Linear response with a geminal metric: problems and solutions

Conventions. Atomic units are used, θ is time, and dot products involve no complex conjugation. |0⟩ is a closed-shell determinant in a finite basis of real orthonormal orbitals. O and V project one electron on the occupied and the virtual orbitals of this basis, f(r₁₂) is a real correlation factor, and

Q = (1 − O₁)(1 − O₂) − V₁V₂.

The Hamiltonian is H(θ) = H + ε_Y(θ)Y + ε_Z(θ)Z, with Hermitian Y and Z and real fields ε(θ) = ε(ω)e^(−iωθ) + ε(−ω)e^(iωθ). The orbitals and f do not depend on the fields.

Problem 1. The metric

Excitation operators create the states |μ⟩ = τ_μ|0⟩. Orbital excitations give orthonormal states within the basis. A geminal excitation replaces an occupied pair by Qf|kl⟩, where |kl⟩ is a normalised antisymmetric pair that may contain virtual orbitals. Find S_μν = ⟨μ|ν⟩ and show that the τ_μ commute.

Solution. With V′ = 1 − O − V,

Q = V₁V′₂ + V′₁V₂ + V′₁V′₂.

Thus Q is a Hermitian projector, and Qf|kl⟩ has no electron in an occupied orbital and at least one outside the basis. A geminal state is therefore orthogonal to |0⟩, to the orbital excitations and to geminal states with another hole pair. For equal hole pairs Q² = Q applies, so

S = 1 for orbital excitations,
S = X for each geminal block, X_kl,mn = ⟨kl|fQf|mn⟩.  (1)

X is a Gram matrix. We take the projected geminals to be linearly independent, which makes it positive definite.

Each τ_μ consists of products of an even number of operators that annihilate occupied or create unoccupied orbitals. These operators anticommute, so the τ_μ commute, and ⟨0|τ_μ = 0.

Problem 2. First-order amplitudes

Let T = Σ t_μτ_μ and ⟨Λ| = ⟨0| + Σ λ_μ⟨μ|. The quasi-energy Lagrangian is

ℒ = ⟨Λ|e^(−T)[H(θ) − i∂/∂θ]e^T|0⟩.

All amplitudes and multipliers, including those of the geminals, are periodic and make the period average ℒ_av stationary. Find the amplitudes to first order.

Solution. Because the τ_μ commute, e^(−T)∂e^T/∂θ = Σ (dt_μ/dθ)τ_μ. Hence

ℒ = ⟨Λ|e^(−T)H(θ)e^T|0⟩ − iλᵀS dt/dθ,

and variation of λ gives

⟨μ|e^(−T)H(θ)e^T|0⟩ = i(S dt/dθ)_μ.

Let T₀ and Λ₀ be the field-free values, and let a bar denote the transformation H̄ = e^(−T₀)He^(T₀). Field-free stationarity means ⟨μ|H̄|0⟩ = 0 and ⟨Λ₀|[H̄,τ_ν]|0⟩ = 0. For T = T₀ + δT,

e^(−T)He^T = H̄ + [H̄,δT] + ½[[H̄,δT],δT] + …

The part of δt proportional to ε_Z(ω) is ε_Z(ω)t^Z(ω)e^(−iωθ), on which i d/dθ gives ω. Therefore

(A − ωS)t^Z(ω) = −ξ^Z,  (2)

A_μν = ⟨μ|[H̄,τ_ν]|0⟩,  ξ^Z_μ = ⟨μ|Z̄|0⟩.

Problem 3. The response function

Define ⟨⟨Y;Z⟩⟩_ω as the coefficient of ε_Z(ω)e^(−iωθ) in ⟨Y⟩ = Re⟨Λ|e^(−T)Ye^T|0⟩. Express it through first-order amplitudes, taking A ± ωS to be invertible.

Solution. By stationarity, the first field derivative of ℒ_av is that of its explicit field term. So ∂Re ℒ_av/∂ε_Y(−ω) is the e^(−iωθ) component of ⟨Y⟩, and at zero field

⟨⟨Y;Z⟩⟩_ω = ∂²Re ℒ_av/∂ε_Y(−ω)∂ε_Z(ω).

In the second-order part of ℒ_av, second-order parameters multiply the field-free conditions or stand in a total time derivative, and drop out. First-order multipliers multiply equation (2) and drop out too. There remains the average of

(ε_Yη^Y + ε_Zη^Z)·δt + ½δtᵀFδt,

η^Y_ν = ⟨Λ₀|[Ȳ,τ_ν]|0⟩,  F_μν = ⟨Λ₀|[[H̄,τ_μ],τ_ν]|0⟩.

F is symmetric because the τ_μ commute. The coefficient of ε_Y(−ω)ε_Z(ω) is

G(ω) = η^Y·t^Z(ω) + η^Z·t^Y(−ω) + t^Y(−ω)ᵀF t^Z(ω).

Since ε(ω)* = ε(−ω), the same coefficient in the complex conjugate of ℒ_av is G(−ω)*. Define C±G(ω) = G(ω) + G(−ω)*, and let P(YZ) add the term with (Y, −ω) and (Z, ω) exchanged. Then

⟨⟨Y;Z⟩⟩_ω = ½ C± P(YZ)[η^Y·t^Z(ω) + ½ t^Y(−ω)ᵀF t^Z(ω)].  (3)

Problem 4. Poles and scaling

Suppose that S⁻¹A is diagonalisable with positive eigenvalues. Locate the poles of (3), and show that (3) is unchanged by f → βf with real β ≠ 0.

Solution. Introduce right and left eigenvectors,

AR_k = ω_kSR_k,  L_kᵀA = ω_kL_kᵀS,  L_kᵀSR_l = δ_kl.  (4)

Expanding t^Z in the R_k and multiplying (2) by L_kᵀ gives

t^Z(ω) = −Σ_k R_k (L_k·ξ^Z)/(ω_k − ω).  (5)

The vectors η and the matrix F do not depend on ω, so the poles of (3) lie among the values ±ω_k.

Let D be diagonal, with 1 for orbital excitations and β for geminals. The scaling leaves T₀ and Λ₀ unchanged, since their coefficients absorb β. It turns A, S and F into DAD, DSD and DFD, and ξ and η into Dξ and Dη. By (2), t becomes D⁻¹t. All factors D cancel in (3), and the ω_k stay the same.

Problem 5. Geminals for a model of H₂

Fix two protons at z = ±ℓ, with 2ℓ = 1.4 bohr. The model has two orbitals at the bond midpoint,

o = (2a/π)^(3/4) exp(−ar²),  v = 2√a z o,

with assumed exponent a = 0.3 bohr⁻², and f = exp(−γr₁₂²) with assumed γ = 0.5 bohr⁻². Omitting the singlet spin factor, take

|0⟩ = o(1)o(2),
|s⟩ = √(2a)(z₁ + z₂)|0⟩,
|d⟩ = 4az₁z₂|0⟩,
|g⟩ = Qf|0⟩,  |u⟩ = Qf|s⟩.

Find the geminal functions and X.

Solution. Put p = a/(a + γ) and q = γ/(2a + γ). Completing the square gives

∫o(1)² f d³r₁ = w₂,  ∫o(1)² z₁f d³r₁ = qz₂w₂,

where w_i = w(r_i) and w(r) = (1 − q)^(3/2) exp(−2aqr²). Further, f₀ = ⟨0|f|0⟩ = p^(3/2) and ⟨d|f|0⟩ = f₀(1 − p)/2. With Q = 1 − O₁ − O₂ + O₁O₂ − V₁V₂,

|g⟩ = [f − w₁ − w₂ + f₀ − 2af₀(1 − p)z₁z₂]|0⟩,
|u⟩ = √(2a)[(z₁ + z₂)f − (1 + q)(z₁w₁ + z₂w₂)]|0⟩.

Under inversion |0⟩, |d⟩ and |g⟩ are even, and |s⟩ and |u⟩ are odd, so X is diagonal. The mean of f² in both |0⟩ and |s⟩ is ⟨f²⟩ = [a/(a + 2γ)]^(3/2), and W = ⟨o|w²|o⟩ = (1 − q)³/(1 + 2q)^(3/2). Hence

X_g = ⟨f²⟩ − 2W + f₀²[1 − (1 − p)²/4] = 0.03540,
X_u = ⟨f²⟩ − (1 + q)²W/(1 + 2q) = 0.04268.

Problem 6. Matrix elements

Evaluate the matrices of Z = z₁ + z₂ and of the nonrelativistic electronic Hamiltonian H, without the constant proton repulsion.

Solution. Every term of the five functions follows from φ = exp(−Σ M_ij r_i·r_j + b₁z₁ + b₂z₂), or from its b derivatives, at b = 0. For two such Gaussians put K = M + M′ and m = K⁻¹(b + b′)/2. Gaussian integration gives

overlap: σ = (π²/det K)^(3/2) exp(mᵀKm),
Z: σ(m₁ + m₂),
kinetic energy: σ[3 tr(MK⁻¹M′) + ½(b − 2Mm)·(b′ − 2M′m)].

The operator 1/|c₁r₁ + c₂r₂ − ζe_z| gives the potential of a Gaussian charge, σ erf(x/√κ)/x, with x = c·m − ζ and κ = cᵀK⁻¹c. The four attractions have a minus sign, c = (1, 0) or (0, 1), and ζ = ±ℓ. The repulsion has c = (1, −1) and ζ = 0. Collecting terms, in hartree:

H_00 = -1.66371,  H_0d = 0.10301,  H_0g = 0.05728,
H_dd = -0.53111,  H_dg = 0.02376,  H_gg = 0.06140,
H_ss = -1.04076,  H_su = 0.04992,  H_uu = 0.08694.

The nonzero elements of the symmetric matrix Z, in bohr, are

Z_0s = Z_ds = 1/√(2a) = 1.29099,  Z_du = 0.09264,  Z_gu = 0.04570.

Problem 7. The polarisability formula

Project H and Z on the span of the five functions. The τ_μ map this span into itself: τ_μ|0⟩ = |μ⟩, τ_s|s⟩ = |d⟩, and all other actions vanish. Find the polarisability α along the bond.

Solution. The field-free amplitude equations make e^(T₀)|0⟩ an eigenvector of H. Take the lowest one,

Ψ = |0⟩ + t_d|d⟩ + t_g|g⟩,

with energy E and squared norm N = 1 + t_d² + X_g t_g². Then ⟨Λ₀|e^(−T₀) = ⟨Ψ|/N solves the multiplier equations.

Z is odd, so it drives the amplitudes s and u. For these, τ_ν|Ψ⟩ = |ν⟩. On odd functions ⟨Ψ|τ_s acts as t_d⟨s|, and ⟨Ψ|τ_u as zero. Expanding the commutators gives, for μ, ν = s, u,

S = diag(1, X_u),  A_μν = H_μν − ES_μν,  ξ_μ = ⟨μ|Z|Ψ⟩,
η_μ = (ξ_μ − t_d ξ_s δ_μs)/N,
F_μν = −t_d(δ_μs A_sν + δ_νs A_sμ)/N.

An electric field ε along z couples as +εZ, and the dipole moment is −Z. So α = −⟨⟨Z;Z⟩⟩_ω. All quantities are real, and (3) becomes

α(ω) = −η·[t(ω) + t(−ω)] − t(−ω)ᵀF t(ω).  (6)

By (2), t(−ω)ᵀF t(ω) = t_d ξ_s[t_s(ω) + t_s(−ω)]/N, which cancels the t_d term from η. This block of A is symmetric, so L_k = R_k, and (5) gives

α(ω) = (2/N) Σ_k ω_k(R_k·ξ)²/(ω_k² − ω²).  (7)

Problem 8. H₂ at 633 nm

Evaluate α for light of wavelength 633 nm polarised along the bond. Find the poles, and test the replacement of S by the unit matrix in (4) at fixed A.

Solution. The photon energy is ω = 0.07198 hartree. The even block of H, with overlap matrix diag(1, 1, X_g), gives

E = -1.69797 hartree,  t_d = −0.07899,  t_g = −0.4560,  N = 1.01360.

In the order (s, u),

A_ss = 0.6572,  A_su = 0.04992,  A_uu = 0.1594,
ξ = (1.189, −0.02815),  η = (1.266, −0.02778),
F_ss = 0.1024,  F_su = 0.003890,  F_uu = 0.

Equation (2) has the solutions

t(ω) = (−2.104, 0.8521),
t(−ω) = (−1.678, 0.6888).

In (6) the η term contributes 4.830 and the F term -0.350.

By (4), the poles are the roots of

X_uω² − (A_uu + X_uA_ss)ω + det A = 0,

namely ω₁ = 0.6384 and ω₂ = 3.754 hartree. Both exceed the photon energy, so by (7) α lies above its static value of 4.423 atomic units.

With the unit matrix in place of S in (4), and A still computed with the true overlap, the lower root would be 0.154 hartree for the factor f and 0.547 hartree for 2f, although both factors span the same functions. With the metric, both give ω₁.

The lower root is plotted against the scale β of the factor βf, at fixed a, γ and bond length. With the metric it stays at ω₁, whereas with the unit matrix it falls towards zero for small β and even drops below the photon energy. The two curves cross at β = 1/√X_u = 4.84, where the scaled geminal is normalised and S is indeed the unit matrix.

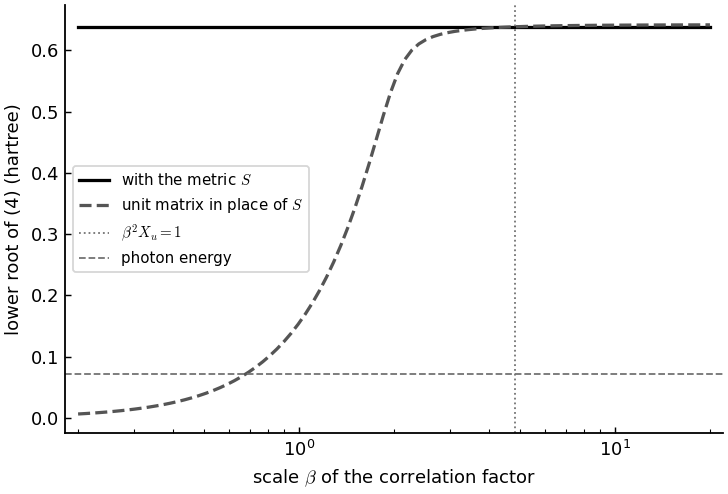

Omitting both geminals and repeating the calculation gives α = 4.386 atomic units. With them, the model of H₂ with fixed protons and the assumed a and γ has at 633 nm the parallel polarisability

α = 4.480 atomic units,

which is a polarisability volume of 0.664 Å³.